Student: Indium is switched off and an InAs surface sits under trimethylantimony. I want the number of antimony atoms per area that replace arsenic in time t. Isn't that just a rate times t?

Lecturer: That depends on what the antimony already in the solid does to the rate. Let us fix the premises first.

1. The solid fills x ≥ 0 and contains no antimony at t = 0. Each antimony atom that enters replaces one arsenic atom, so the surface stays at x = 0.
2. Inside, the antimony concentration C(x,t) obeys ∂C/∂t = D ∂²C/∂x², with constant D. C stays bounded.
3. From t = 0 the gas supply and the temperature are constant. Antimony enters at a constant rate r per area and leaves at the rate k C(0,t), with constant k.

The net inward flux is J = r − k C(0,t). It vanishes when C(0,t) = r/k, so I call that ratio the saturation concentration Cs:

J(t) = k [Cs − C(0,t)] = −D ∂C/∂x at x = 0.

The second equality says that what crosses the surface diffuses inward, with no storage in between. The exchanged dose is M(t) = ∫₀ᵗ J dt′.

Student: Why not set C(0,t) = Cs from the start? The gas is there at once.

Lecturer: With finite k, your condition makes J zero, and then nothing enters. The surface concentration has to come out of the solution. Take the Laplace transform in time, Ĉ(x,s) = ∫₀^∞ e^(−st) C dt with s > 0. Since C(x,0) = 0, the diffusion equation becomes

s Ĉ = D ∂²Ĉ/∂x².

With q = √(s/D), its solutions are e^(−qx) and e^(qx). The growing one is excluded because C is bounded, so Ĉ = A e^(−qx). The surface condition gives

D q A = k (Cs/s − A).

Write h = k/D, an inverse length here and not Planck's constant. Then

A = h Cs / [s (h + q)].

The flux has the transform Ĵ = D q A. Inserting s = D q² gives

Ĵ = h Cs / [q (h + q)].

Student: You count atoms crossing the surface. How do I know they equal the atoms in the solid?

Lecturer: Integrate Ĉ over depth: ∫₀^∞ A e^(−qx) dx = A/q = h Cs / [s q (h + q)]. That is Ĵ/s, the transform of ∫₀ᵗ J dt′. The two counts agree.

Student: Fine, but now you will pull an inverse transform out of a table.

Lecturer: We can prove the one we need. Define, for τ ≥ 0,

G(τ) = e^τ erfc(√τ).

In erfc(√τ) = (2/√π) ∫ e^(−y²) dy, taken from √τ to ∞, substitute y = √τ + v. The factor e^τ cancels, and

G(τ) = (2/√π) ∫₀^∞ e^(−v² − 2v√τ) dv.

So G is positive, starts at G(0) = 1 and decreases. It is bounded, hence its transform G̃(p) = ∫₀^∞ e^(−pτ) G dτ exists for p > 0. Differentiating the definition with the product rule gives

G′ = G − 1/√(πτ).

The transform of 1/√(πτ) is 1/√p, as the substitution τ = y² turns it into a Gaussian integral. The transform of G′ is p G̃ − G(0) = p G̃ − 1. Therefore

p G̃ − 1 = G̃ − 1/√p,
(p − 1) G̃ = (√p − 1)/√p,
G̃(p) = 1 / [√p (√p + 1)].

Student: You divided by p − 1. What about p = 1?

Lecturer: Both sides of the last line are continuous in p > 0, so it holds at p = 1 as well. Now set τ = h²Dt. Changing the variable from t to τ gives

∫₀^∞ e^(−st) G(h²Dt) dt = G̃(p)/(h²D), with p = s/(h²D).

Here √p = q/h, so the right side is 1/[D q (q + h)]. Multiply by k Cs and use k/D = h: the result is h Cs/[q (h + q)], which is Ĵ. Continuous functions with the same Laplace transform are equal, so

J(t) = k Cs G(h²Dt).

Student: So the flux starts at k Cs and then falls, because antimony accumulates at the surface and leaves again?

Lecturer: Yes. Comparing with the surface law gives C(0,t) = Cs [1 − G(h²Dt)], which rises from zero. For the dose, integrate the flux. With dt = dτ/(h²D) and k/(h²D) = 1/h,

M(t) = (Cs/h) ∫₀^τ G dτ′.

The differential relation supplies the integral, since G = G′ + 1/√(πτ):

∫₀^τ G dτ′ = G(τ) − 1 + 2√(τ/π).

Putting τ = h²Dt back gives the result:

M(t) = (Cs/h) [exp(h²Dt) erfc(h√(Dt)) − 1 + 2h√(Dt/π)].

Student: I see a square root of time in there. My "rate times t" has disappeared.

Lecturer: It is hidden by a cancellation. Use the integral form. In the expression for G, the inequality e^(−2v√τ) ≥ 1 − 2v√τ gives

1 − 2√(τ/π) ≤ G(τ) ≤ 1.

Integrating from 0 to τ,

τ − 4τ^(3/2)/(3√π) ≤ ∫₀^τ G dτ′ ≤ τ.

Divide by τ and let τ → 0: the ratio tends to 1. Hence M → (Cs/h) h²Dt = k Cs t in the sense that their ratio tends to 1. That is your law, and it belongs to h²Dt ≪ 1.

Student: And at late times the −1 spoils the square-root law?

Lecturer: It shifts the dose but leaves the leading term. Dropping e^(−v²) ≤ 1 from the integral for G gives 0 < G(τ) < 1/√(πτ), so G → 0 as τ → ∞. Then

M(t) − 2Cs√(Dt/π) → −Cs/h.

The difference tends to a constant while the square-root term grows without limit, so the ratio of M to 2Cs√(Dt/π) tends to 1. Your earlier condition C(0,t) = Cs is recovered by letting k → ∞ at fixed Cs, D and t > 0, so that r = k Cs grows in proportion to k: then Cs/h → 0 and τ → ∞, which leaves 2Cs√(Dt/π).

Student: Then I can use the straight line until the two laws cross, and the square root afterwards.

Lecturer: Check that at the crossing itself. Setting k Cs t = 2Cs√(Dt/π) gives, for t > 0,

t× = 4D/(πk²), which means τ = 4/π.

There the full formula gives

M(t×)/(k Cs t×) = 1 − (π/4)[1 − G(4/π)] = 0.525.

Your recipe would report 1 for this ratio. For every t > 0 the dose lies below both laws: below the line because G < 1 in the integral, and below the square root because G − 1 < 0 in the result.

The check at the crossing is drawn here for the scaled dose hM/Cs against τ = h²Dt, so that no values of k, D and Cs are needed. The full result approaches the straight line at small τ and the square-root law at large τ. It stays below both, and where they cross it reaches only 0.525 of their common value.

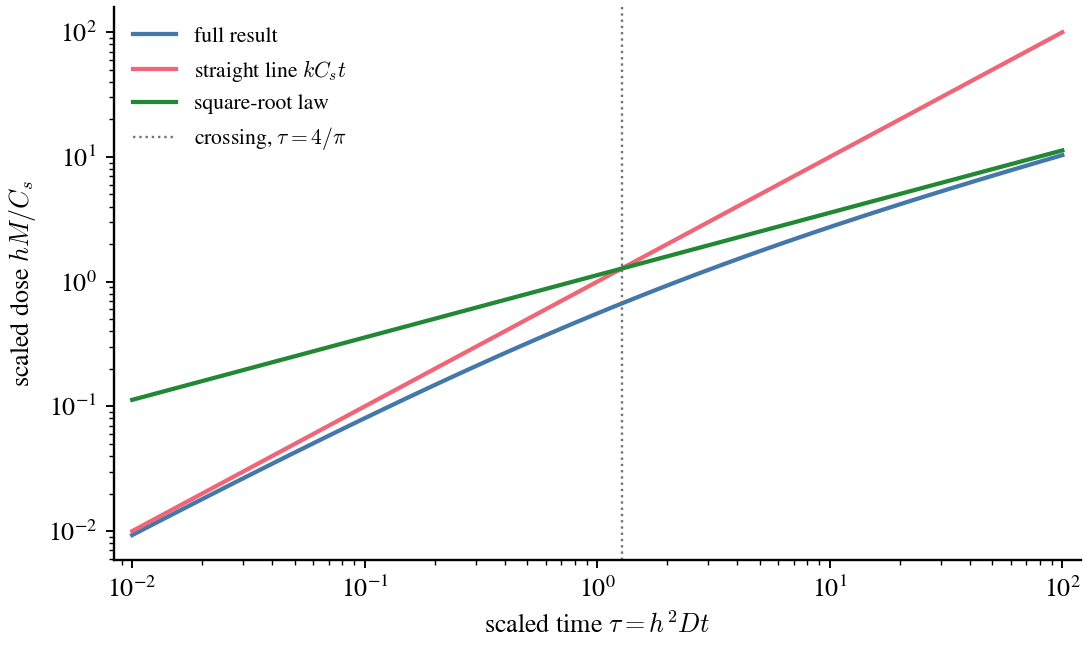

Student: Give me one case, then. An interruption of 20 s on InAs.

Lecturer: I take a model of the InAs surface with assumed parameters: k = 0.2 nm/s, D = 1 nm²/s and Cs = 10²¹ cm⁻³. Then

1/h = D/k = 5 nm,
τ = h²Dt = k²t/D = 0.800,
G(τ) = 0.458,
t× = 31.8 s.

The interruption ends before the crossing time. The bracket in the result is 0.467, and

M = (Cs/h) × 0.467 = 2.34 × 10¹⁴ cm⁻².

This equals the antimony in a layer of thickness M/Cs = 2.34 nm held at the saturation concentration.

Student: And my straight line?

Lecturer: It gives k Cs t = 4.00 × 10¹⁴ cm⁻², too large by a factor of 1.71. The square-root law gives 5.05 × 10¹⁴ cm⁻², too large by a factor of 2.16.

Student: At least halving the interruption halves the dose.

Lecturer: No. The flux decreases with time, so the first half of the exposure brings in more than the second. Stopping at 10 s leaves 1.34 × 10¹⁴ cm⁻², which is 57.2 % of the full dose. These values belong to the model with its assumed k, D and Cs.